# Reading the error in Matthiessen's rule

Matthiessen's rule adds inverse mobilities. Here it is tested in a one-band model of dilute electrons at 77 K, with rough germanium-like inputs and no electron–electron collisions. Mobility is proportional to $\langle\tau\rangle$, the relaxation time averaged over energy with the weight in panel (b)'s title.

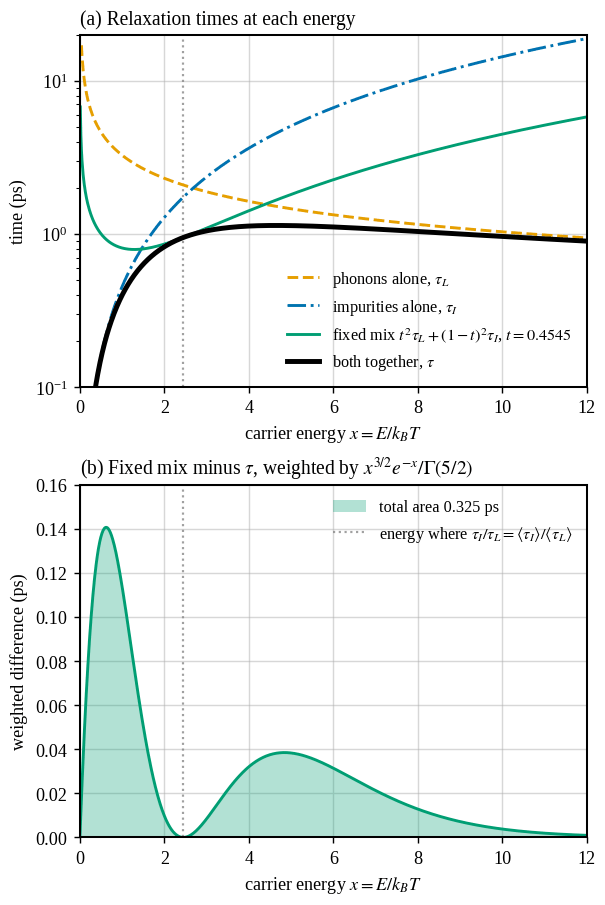

**1. Broken curves.** Phonons limit fast carriers, impurities slow ones.

**2. Black curve.** Scattering rates add at each energy, so black lies below both broken curves and follows the lower one at either end.

**3. Green curve.** With $t=\langle\tau_I\rangle/(\langle\tau_L\rangle+\langle\tau_I\rangle)$ held constant, this mix averages to Matthiessen's mean time, 1.117 ps. Find where it touches black: only there does the local ratio of times equal the ratio of their averages. On both sides the mix credits long times that the other mechanism cuts short.

**4. Weighted gap.** At the right edge of (a) the gap is wide, yet (b) is almost empty: few carriers are that fast.

**5. Area.** One grid box in (b) is $2\times0.02=0.04$ ps. Count boxes under the right-hand hump and subtract from the total area. The low, broad hump costs about as much as the tall one. Together they leave a true mean of $1.117-0.325=0.792$ ps, so the rule overestimates this model's mobility by 41%.